# Flat-band shift from radiation-trapped holes: comments in the margin

**The statement under comment.** Holes trapped with uniform density $n$ in a gate insulator of thickness $d$ and permittivity $\varepsilon$ shift the flat-band voltage by $-qnd^2/(2\varepsilon)$. The same areal charge $qnd$, placed at the semiconductor interface, shifts it by twice as much.

**At "shift".** Let $\Delta V$ be the flat-band voltage after resist stripping minus that before. The premises are that stripping adds trapped holes of charge $+q$, with $q>0$, and leaves all other charges, the permittivity and the gate–semiconductor work-function difference unchanged. Poisson's equation is linear in the charge, so the unchanged terms cancel in $\Delta V$, and the added charge can be treated alone.

**At "flat-band": where the field vanishes.** Measure $x$ from the gate ($x=0$) to the semiconductor ($x=d$). Let the added charge be a density $\rho(x)$ in the insulator and a sheet of $N_s$ holes per area at $x=d$. At flat band the field in the semiconductor is zero. Gauss's law across the sheet gives $E(d^-)=-qN_s/\varepsilon$, and integrating $\varepsilon\,dE/dx=\rho$ back towards the gate gives

$$E(x)=-\frac{1}{\varepsilon}\left[qN_s+\int_x^d\rho(y)\,dy\right].$$

At $x=0$ this yields a gate charge per area $\varepsilon E(0)=-\left[qN_s+\int_0^d\rho\,dy\right]$. The whole image charge therefore sits on the gate.

**At the factor $\tfrac12$.** The shift is the potential of the gate minus that of the semiconductor, $\Delta V=\int_0^dE\,dx$. In the double integral a charge at $y$ is counted for every $x$ from 0 to $y$, so

$$\Delta V=-\frac{1}{\varepsilon}\left[qN_sd+\int_0^d y\,\rho(y)\,dy\right].$$

Each charge is weighted by its distance from the gate. The mean distance is $d/2$ for a uniform density and $d$ for the interface sheet, hence the ratio of two. With $\rho=qn$ and the insulator capacitance per area $C=\varepsilon/d$,

$$\Delta V=-\frac{q}{C}\left(N_s+\frac{nd}{2}\right).$$

**At "the same areal charge": what one film cannot tell.** A single reading fixes the apparent density $N_{\rm app}=-C\,\Delta V/q=N_s+nd/2$. The true areal density is $N_{\rm tot}=N_s+nd$. For non-negative $n$ and $N_s$ it lies between $N_{\rm app}$ (all holes at the interface) and $2N_{\rm app}$ (all holes uniform). Films of different thickness separate the two terms if they share the same $n$ and $N_s$.

## The inverse problem

Five hafnium dioxide gate insulators, modelled as single homogeneous layers with common $\varepsilon$, $n$ and $N_s$, have gone through the same resist strip. The readings below are made for this exercise and rounded as data are.

| $d$ (nm) | $C$ (F/m²) | $\Delta V$ (mV) |
|---|---|---|
| 4.0 | 0.04427 | −34 |
| 6.0 | 0.02951 | −58 |
| 8.0 | 0.02214 | −95 |
| 10.0 | 0.01771 | −137 |
| 12.0 | 0.01476 | −183 |

The error model, also made for the exercise, has three independent parts:

- Each $\Delta V$ has an independent error of zero mean and standard deviation $\sigma_V=$ 2 mV, rounding included.
- All capacitances share one unknown factor, of relative standard deviation $r_C=$ 0.02, from the gate area.
- All thicknesses share one unknown factor, of relative standard deviation $r_d=$ 0.03, from the thickness calibration.

Find $\varepsilon$, $n$ and $N_s$ with their standard errors.

## Comments on the solution

**Permittivity.** Each film gives $\varepsilon=Cd$. The mean over the five films is a relative permittivity of 20.0. The two common factors multiply, so to first order its relative error is $\sqrt{r_C^2+r_d^2}$, which makes the standard error 0.72.

**Why fit the voltages.** The independent errors are equal in $\Delta V$. In $N_{\rm app}$ they are $C\sigma_V/q$ and differ from film to film. Least squares with equal weights therefore belongs to the voltages. With $b=n/2$, minimise

$$R=\sum_i\left[\Delta V_i+\frac{q}{C_i}(N_s+b\,d_i)\right]^2.$$

Define $S_k=\sum_i d_i^k/C_i^2$ and $T_k=-\sum_i d_i^k\,\Delta V_i/(qC_i)$. Setting the derivatives of $R$ with respect to $N_s$ and $b$ to zero gives

$$S_0N_s+S_1b=T_0,\qquad S_1N_s+S_2b=T_1.$$

With $D=S_0S_2-S_1^2$ the solution is

$$N_s=\frac{S_2T_0-S_1T_1}{D},\qquad n=\frac{2(S_0T_1-S_1T_0)}{D}.$$

**Why the thicknesses must differ.** Expanding the products gives

$$D=\sum_{i<j}\frac{(d_i-d_j)^2}{C_i^2C_j^2}.$$

This is zero if all thicknesses are equal and positive otherwise.

**Independent voltage errors.** Both estimates are linear in the readings. The coefficient of $\Delta V_i$ in $b$ is $-(S_0d_i-S_1)/(qC_iD)$, and in $N_s$ it is $-(S_2-S_1d_i)/(qC_iD)$. Summing squares and products of these coefficients gives

$$\operatorname{var}b=\frac{\sigma_V^2S_0}{q^2D},\qquad \operatorname{var}N_s=\frac{\sigma_V^2S_2}{q^2D},\qquad \operatorname{cov}(N_s,b)=-\frac{\sigma_V^2S_1}{q^2D}.$$

Since $n=2b$, the voltage part of the error in $n$ is $2\sigma_V\sqrt{S_0/D}/q=$ 1.0 × 10¹⁷ cm⁻³. For $N_s$ it is 5.0 × 10¹⁰ cm⁻². The correlation coefficient is $-S_1/\sqrt{S_0S_2}=$ −0.973: an overestimate of one density tends to go with an underestimate of the other.

**Common factors.** Multiply every $C_i$ by $s_C$ and every $d_i$ by $s_d$. Then $S_k$ gains the factor $s_d^k/s_C^2$ and $T_k$ the factor $s_d^k/s_C$. The solution shows that $N_s$ is multiplied by $s_C$ and $n$ by $s_C/s_d$. To first order the standard errors are therefore

$$\sigma_{N_s}^2=\operatorname{var}N_s+(r_CN_s)^2,\qquad \sigma_n^2=4\operatorname{var}b+n^2(r_C^2+r_d^2).$$

**Result.** The readings give

- $n=$ 1.95 × 10¹⁸ cm⁻³, with standard error 1.2 × 10¹⁷ cm⁻³;
- $N_s=$ 5.24 × 10¹¹ cm⁻², with standard error 5.1 × 10¹⁰ cm⁻².

Each density exceeds five times its standard error, so within this model the data call for both a uniform and an interface part.

The plot below shows the five readings and the shift calculated from the fitted $n$ and $N_s$, together with its interface and uniform parts, all with $C=\varepsilon/d$ and the mean relative permittivity 20.0 held fixed. The interface part grows linearly with $d$ and the uniform part quadratically. They are equal at $d=2N_s/n=$ 5.4 nm, and in thicker films the uniform part is the larger.

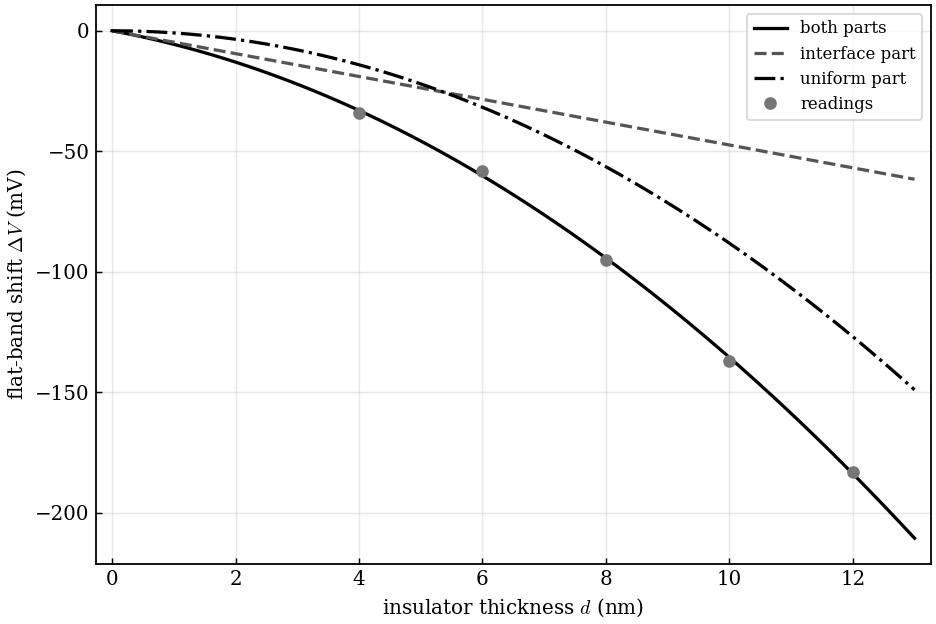

**Check on the fit.** For five readings and two fitted densities, the expected value of $R/\sigma_V^2$ is 3 under the stated voltage errors. The fit gives 2.21.

**Total charge in the thickest film.** At $d=$ 12.0 nm the fit gives $N_{\rm tot}=N_s+2bd=$ 2.86 × 10¹² cm⁻². The single reading on that film gives $N_{\rm app}=$ 1.69 × 10¹² cm⁻², and the total lies between this and its double. The covariance enters the voltage part of the error:

$$\operatorname{var}N_{\rm tot}=\frac{\sigma_V^2}{q^2D}\left(S_2-4dS_1+4d^2S_0\right).$$

Its square root is 7.2 × 10¹⁰ cm⁻². Dropping the covariance term would give 1.3 × 10¹¹ cm⁻². The thickness factor cancels in the product $nd$, so the common factors add just $(r_CN_{\rm tot})^2$ to the variance. The full standard error of $N_{\rm tot}$ is 9.2 × 10¹⁰ cm⁻².